Dear colleague,

The ionisation rate coefficient of a vapour in a Maxwellian plasma follows in closed form from Thomson's classical picture of the collision. The derivation below starts from two electrons and ends with a number for your titanium vapour.

\textbf{Premises and conventions.} The elementary charge is $e>0$, the electron mass is $m$, and the electron temperature $T$ is an energy, so that Boltzmann's constant is absorbed in it. The premises are these.

(i) During the collision the valence electron is free and at rest. Its binding enters through the ionisation energy $U$ alone.

(ii) The two electrons move by non-relativistic classical mechanics under their mutual Coulomb repulsion, and they are treated as distinguishable.

(iii) An energy transfer $W\ge U$ counts as one ionisation, and a smaller transfer counts as none.

(iv) The plasma electrons have a Maxwellian speed distribution, and the atoms are at rest.

(v) Valence electrons contribute independently, each with the same $U$. With $n_e$ plasma electrons and $n_v$ valence electrons per unit volume, the number of ionisations per unit volume and time is $n_e n_v K$. This defines $K$, the rate coefficient per valence electron.

Two abbreviations are useful:
\begin{equation}
C=\frac{e^2}{4\pi\varepsilon_0},\qquad A=\pi C^2 .
\end{equation}

\textbf{Step 1: the energy transfer.} Let the incident electron have speed $v$, energy $E=mv^2/2$ and impact parameter $b$. The relative coordinate moves like a particle of reduced mass $m/2$ in the repulsive potential $C/r$. Its speed is $v$ long before the collision and, by energy conservation, again $v$ long after it. The relative momentum therefore keeps its magnitude $mv/2$ and turns through an angle $\theta$. The magnitude of its change is
\begin{equation}
\Delta p=2\,\frac{mv}{2}\,\sin\frac{\theta}{2}=mv\sin\frac{\theta}{2}.
\end{equation}
Since the total momentum is conserved, the struck electron, initially at rest, acquires a momentum of this magnitude. Its energy is
\begin{equation}
W=\frac{(\Delta p)^2}{2m}=E\sin^2\frac{\theta}{2}.
\end{equation}

To connect $\theta$ with $b$, measure the polar angle $\psi$ of the relative coordinate from the direction of closest approach. The orbit is symmetric about this direction and runs from $-\psi_0$ to $\psi_0$. For a repulsive force the angle swept is $2\psi_0=\pi-\theta$. Conservation of angular momentum gives $r^2\,d\psi/dt=vb$. By symmetry the momentum change points along the axis $\psi=0$, so the force component along this axis has to be integrated over time:
\begin{equation}
\Delta p=\int_{-\infty}^{\infty}\frac{C}{r^2}\cos\psi\,dt
=\frac{C}{vb}\int_{-\psi_0}^{\psi_0}\cos\psi\,d\psi
=\frac{2C}{vb}\sin\psi_0=\frac{2C}{vb}\cos\frac{\theta}{2}.
\end{equation}
Equating the two expressions for $\Delta p$ yields
\begin{equation}
\tan\frac{\theta}{2}=\frac{2C}{mv^2b}=\frac{C}{Eb}.
\end{equation}
With $\sin^2(\theta/2)=1/[1+\cot^2(\theta/2)]$ the transferred energy becomes
\begin{equation}
W(b)=\frac{E}{1+(Eb/C)^2}.
\end{equation}

\textbf{Step 2: the cross section.} The transfer $W(b)$ falls as $b$ grows, and its largest value, reached in a head-on collision, is $E$. Hence there is no ionisation for $E<U$. For $E\ge U$, every impact parameter up to $b_U$ ionises, where $W(b_U)=U$:
\begin{equation}
b_U^2=\frac{C^2}{E^2}\left(\frac{E}{U}-1\right).
\end{equation}
The cross section is the area of the disc of radius $b_U$:
\begin{equation}
\sigma(E)=\pi b_U^2=\frac{A}{E}\left(\frac1U-\frac1E\right),\qquad E\ge U .
\end{equation}
This is the Thomson ionisation law for one valence electron. Setting $d\sigma/dE=0$ places its maximum at $E=2U$, where $\sigma=A/(4U^2)$.

\textbf{Step 3: the Maxwellian average.} The normalised speed distribution and its mean speed are
\begin{equation}
f(v)=4\pi v^2\left(\frac{m}{2\pi T}\right)^{3/2}e^{-mv^2/(2T)},
\qquad
\bar v=\int_0^\infty v f(v)\,dv=\sqrt{\frac{8T}{\pi m}} .
\end{equation}
Because the atoms are at rest, the collision speed is $v$, and $K=\int\sigma v f\,dv$. The energy becomes the variable of integration through $v\,dv=dE/m$, which gives $v^3dv=2E\,dE/m^2$. Therefore
\begin{equation}
K=4\pi\left(\frac{m}{2\pi T}\right)^{3/2}\frac{2}{m^2}\int_U^\infty E\,\sigma(E)\,e^{-E/T}\,dE
=\frac{\bar v}{T^2}\int_U^\infty E\,\sigma(E)\,e^{-E/T}\,dE .
\end{equation}
The second form holds because the prefactor equals $\sqrt{8/(\pi m)}\;T^{-3/2}$.

Now insert the cross section, and set $E=Tt$ and $x=U/T$. The factor $T$ from $dE$ cancels the factor $1/T$ from the bracket, leaving
\begin{equation}
K=\bar v\,\frac{A}{T^2}\int_x^\infty\left(\frac1x-\frac1t\right)e^{-t}\,dt .
\end{equation}
The first term integrates to $e^{-x}/x$. The second is the exponential integral, defined for $x>0$ by
\begin{equation}
E_1(x)=\int_x^\infty\frac{e^{-t}}{t}\,dt .
\end{equation}
The result is
\begin{equation}
K=\bar v\,\frac{A}{T^2}\left[\frac{e^{-x}}{x}-E_1(x)\right],\qquad x=\frac UT .
\end{equation}

\textbf{Step 4: low temperature.} For large $x$ the two terms in the bracket cancel to leading order, so the limit calls for a form without the subtraction. Integration by parts supplies it:
\begin{equation}
J(x)\equiv\int_x^\infty\frac{e^{-t}}{t^2}\,dt
=\left[-\frac{e^{-t}}{t}\right]_x^\infty-\int_x^\infty\frac{e^{-t}}{t}\,dt
=\frac{e^{-x}}{x}-E_1(x).
\end{equation}
The bracket is thus the integral of a positive function. Substituting $t=x+s$ gives
\begin{equation}
J(x)=\frac{e^{-x}}{x^2}\,g(x),\qquad
g(x)=\int_0^\infty\frac{e^{-s}}{(1+s/x)^2}\,ds ,
\end{equation}
and, since $T^2x^2=U^2$,
\begin{equation}
K=\bar v\,\frac{A}{U^2}\,e^{-x}\,g(x).
\end{equation}

The factor $g$ can be bounded on both sides. The function $h(s)=(1+s/x)^{-2}$ is below 1 for $s>0$, and the weight $e^{-s}$ integrates to 1, so $g<1$. Moreover $h$ is convex and lies above its tangent at $s=1$. Under the weight $e^{-s}$ the mean of $s$ is 1, so the mean of the tangent line is $h(1)$. Together,
\begin{equation}
\frac{x^2}{(1+x)^2}<g(x)<1 .
\end{equation}
Both bounds tend to 1 as $x\to\infty$. Hence the ratio of $K$ to the leading form
\begin{equation}
K_\infty=\bar v\,\frac{A}{U^2}\,e^{-U/T}
\end{equation}
tends to 1, and at every finite $x$ the leading form lies above $K$.

\textbf{Step 5: two consequences for a measurement.} The first concerns the electrons that do the ionising. In the integral over $t$, the contribution per unit energy is proportional to $(1/x-1/t)e^{-t}$. Its derivative has the sign of $x+xt-t^2$, which changes once for $t>0$, from plus to minus. The contribution therefore peaks at
\begin{equation}
E_*=\frac T2\left(x+\sqrt{x^2+4x}\right).
\end{equation}
This lies below the energy $2U$ of the cross-section maximum whenever $\sqrt{x^2+4x}<3x$, that is, for $x>1/2$.

The second concerns an error in the temperature. At fixed $U$, $K$ is proportional to $T^{-3/2}J(x)$. With $dJ/dx=-e^{-x}/x^2$ and $dx/d\ln T=-x$,
\begin{equation}
\frac{d\ln K}{d\ln T}=-\frac32+\frac{e^{-x}}{xJ(x)}=\frac{x}{g(x)}-\frac32 .
\end{equation}
To first order, a relative error in $T$ is multiplied by this number when it passes into $K$.

\textbf{Your titanium vapour.} Take the electron temperature of 2 eV and represent the titanium atom by a model atom with an assumed ionisation energy of 7 eV. The numbers that follow belong to this model.

The reduced threshold is $x=$ 3.50. The mean electron speed is 946 km/s, and $A/T^2$ is 1.63 nm$^2$. The bracket $e^{-x}/x-E_1(x)$ equals 0.00166. Their product is the rate coefficient per valence electron, $K=$ 2.56 × 10⁻⁹ cm$^3$/s.

The leading form gives $K_\infty=$ 3.80 × 10⁻⁹ cm$^3$/s. The ratio $K/K_\infty$ is 0.672, between the lower bound 0.605 and 1. The contribution to ionisation peaks at an electron energy of 8.62 eV, which is 1.62 eV above threshold and below the cross-section maximum at 14 eV. The logarithmic slope $d\ln K/d\ln T$ is 3.70, so a temperature reading that is 1 per cent too high raises the calculated $K$ by 3.7 per cent to first order.

The electron temperature $T$ is varied in the plot of $K$ and its leading form $K_\infty$, with the ionisation energy held at 7 eV. The leading form lies above $K$ throughout, and the two curves draw together towards low temperature. The full result rises steeply at first and flattens as $T$ grows, so an error in the temperature matters most in a cool plasma.

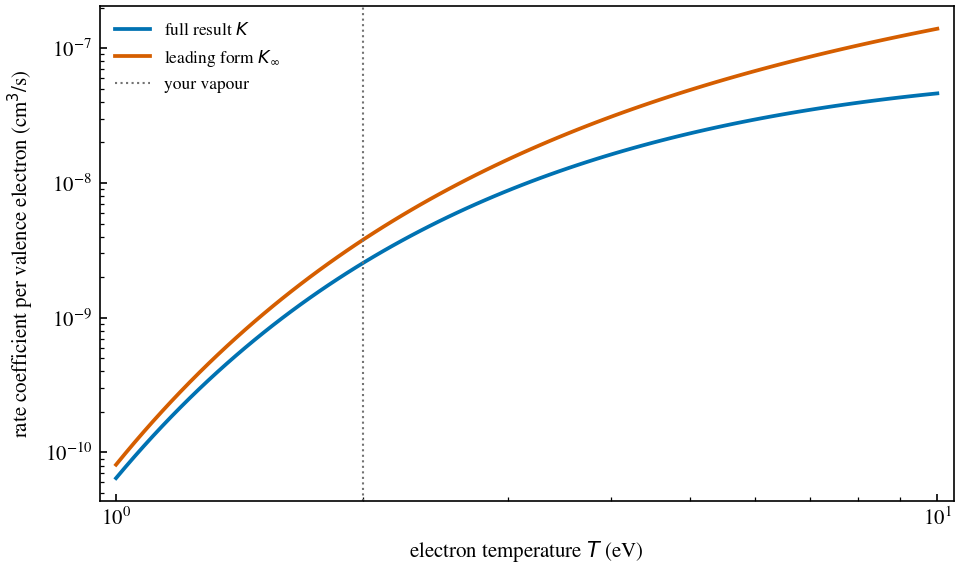

